STRESS VOIDING: DOES THE BARRIER IGNORE THE STRESS?

1. Result and conventions

An Al line is stress-free at T₀ and in tension below it. Without current, its voiding rate is modelled as

r(T) = C (T₀ − T)^N exp(−Q/kT), 0 < T < T₀.

- T is absolute temperature, k is Boltzmann's constant, tension counts as positive.
- C, N and Q are positive constants.
- Apparent activation energy = local Arrhenius slope: Qapp = −k d(ln r)/d(1/T) = kT² d(ln r)/dT.

Take the logarithm and differentiate:

ln r = ln C + N ln(T₀ − T) − Q/kT
d(ln r)/dT = −N/(T₀ − T) + Q/kT²

Qapp = Q − N k T²/(T₀ − T).   (1)

On 0 < T < T₀ the function T²/(T₀ − T) rises steadily from 0 to infinity. So Qapp falls from Q, crosses zero once and tends to −∞ as T → T₀. Since Qapp has the sign of dr/dT, the zero is the rate maximum, and Qapp is negative above it.

2. The assumption

Differentiating −Q/kT gave Q because Q was held constant. But the stress changes along the same temperature path. If Q is taken to be the zero-stress barrier, equation (1) therefore assumes that the barrier does not depend on stress: stress then drives the flow through (T₀ − T)^N and leaves the jump rate alone.

Drop this assumption. Let σ be the hydrostatic tension, and expand the activation free energy to first order in σ:

G = Q − TS − vσ.

- Q is the activation enthalpy at zero stress.
- S is a constant activation entropy; its factor exp(S/k) goes into C.
- v is the activation volume, taken as positive and independent of T. Pressure p adds pv to the barrier; tension is σ = −p, hence the minus sign.

3. The first correction

For any smooth σ(T), the exponent −(Q − vσ)/kT contributes to Qapp

kT² d/dT[−(Q − vσ)/kT] = Q − vσ + vT dσ/dT.

Two changes appear:

- −vσ: the barrier is lower at this temperature.
- +vT dσ/dT: the barrier moves as T moves. On heating, tension falls, so this term is negative too.

For linear elastic stress, σ = s(T₀ − T) with constant s > 0, the sum is

−vs(T₀ − T) − vsT = −vsT₀.

The temperature cancels. Hence

Qapp = Q − vsT₀ − N k T²/(T₀ − T).   (2)

The correction is the work vσ with the stress line extended to T = 0. Subtracting the local work vσ alone would miss the part vsT.

The same cancellation appears in the rate itself:

exp[−(Q − vs(T₀ − T))/kT] = exp(−vs/k) exp[−(Q − vsT₀)/kT].

The rate law keeps its form, with Q replaced by Q′ = Q − vsT₀ and C by C exp(−vs/k).

4. The stress slope s

Model: the line is elastic and does not relax. Rigid surroundings impose their own thermal strain on it in all three directions.

- Cooling from T₀ to T would shrink free Al by α(T₀ − T).
- The surroundings allow a shrinkage of αs(T₀ − T).
- Elastic strain along each axis: ε = (α − αs)(T₀ − T).

For a cubic crystal under equal strains on all axes, each normal stress is C11 ε + C12 ε + C12 ε. So

s = (C11 + 2C12)(α − αs).

Inputs, held constant over the temperature range:

- C11 = 106.75 GPa, C12 = 60.41 GPa (compiled values, Blaschke, room temperature)
- α = 23.1 ppm/K (compiled value, Kaye and Laby Online (NPL), 293 K)
- αs = 3 ppm/K (assumed)

Result: s = 4.57 MPa/K.

5. Size of the correction

Test at 180 °C, use at 85 °C, T₀ at 300 °C. Add 273.15 to each Celsius reading to get kelvin.

Assumed model parameters: Q = 0.6 eV, N = 2, v = 0.015 nm³. The energies and rates below belong to this model.

Correction: vsT₀ = 0.245 eV, or 41 % of Q.

At 85 °C:
- tension σ = 983 MPa
- direct part vσ = 0.0921 eV
- moving-barrier part vsT = 0.153 eV
- Qapp from (1): 0.497 eV
- Qapp from (2): 0.252 eV

At 180 °C:
- tension σ = 549 MPa
- Qapp from (1): 0.305 eV
- Qapp from (2): 0.0596 eV

At the use temperature the correction is larger than the term N k T²/(T₀ − T) that equation (1) already contains. At the test temperature it is smaller than that term.

6. The sign change moves

Set (2) to zero and multiply by T₀ − T:

N k T² + Q′T − Q′T₀ = 0.

For Q′ > 0 the positive root is

T* = [−Q′ + √(Q′² + 4NkQ′T₀)]/(2Nk).

- Stress-independent barrier (Q in place of Q′): maximum at 228 °C.
- Stress-dependent barrier: maximum at 194 °C.

Between these two temperatures, (1) gives a positive Qapp and (2) a negative one. The test temperature lies below both, so heating from it at first speeds up voiding in either model.

Setting Qapp to zero locates each rate maximum, where the curves of (1) and (2) against temperature cross the zero line. Held fixed are T₀ = 300 °C, Q = 0.6 eV, N = 2, v = 0.015 nm³ and s = 4.57 MPa/K. The curve of (2) lies below that of (1) by the same amount vsT₀ at every temperature, so on heating it reaches zero first.

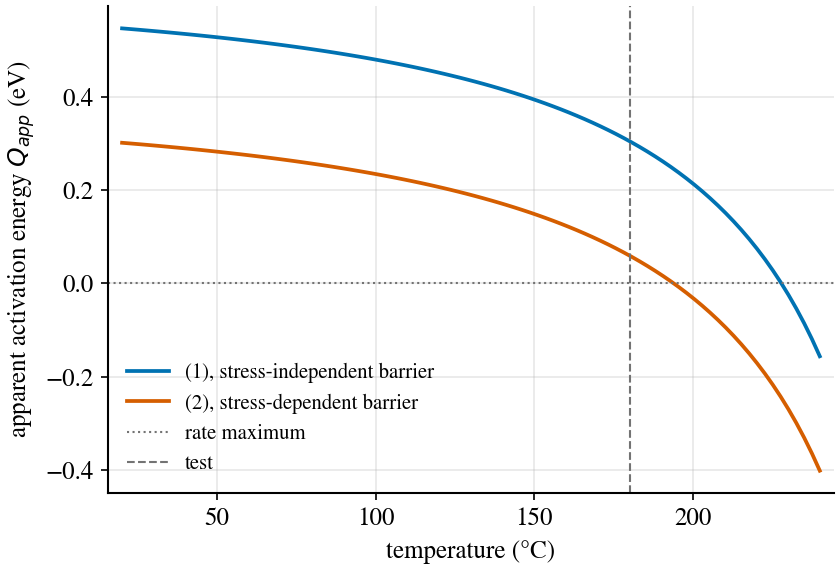

If vsT₀ ≥ Q, then Q′ ≤ 0 and (2) is negative throughout 0 < T < T₀: there is no maximum, and the rate falls with heating over the whole range. With the assumed Q and v this requires s of at least 11.2 MPa/K. The slope found in section 4 is below that.

7. The extrapolation

Write Tt for the test and Tu for the use temperature. The rate ratio is

r(Tt)/r(Tu) = [(T₀ − Tt)/(T₀ − Tu)]^N exp[(Q′/k)(1/Tu − 1/Tt)].

- With Q in place of Q′: 18.3.
- With Q′: 3.46.

Ignoring the stress dependence overstates the slowdown from test to use by the factor

exp[(vsT₀/k)(1/Tu − 1/Tt)] = 5.30.

If the time to a fixed void size is proportional to 1/r, the predicted life at 85 °C, scaled from the test life, is too long by the same factor.

8. Which Q was supplied?

- Q measured without stress: subtract vsT₀ before extrapolating.
- Q fitted to voiding rates of the same line, with the correct T₀ and N: the fit returns Q′, because the rate law has kept its form. Subtract nothing more.
- Q′ fitted on a line with slope s₁, then used for a line with slope s₂ and the same Q, v and T₀: add v(s₁ − s₂)T₀.

The correction is proportional to s. If the surroundings yield so that half the slope remains, with σ still linear in T₀ − T, the correction is 0.123 eV.

Premises of (2): barrier linear in σ, σ linear in T₀ − T, and C, N, S and v independent of temperature.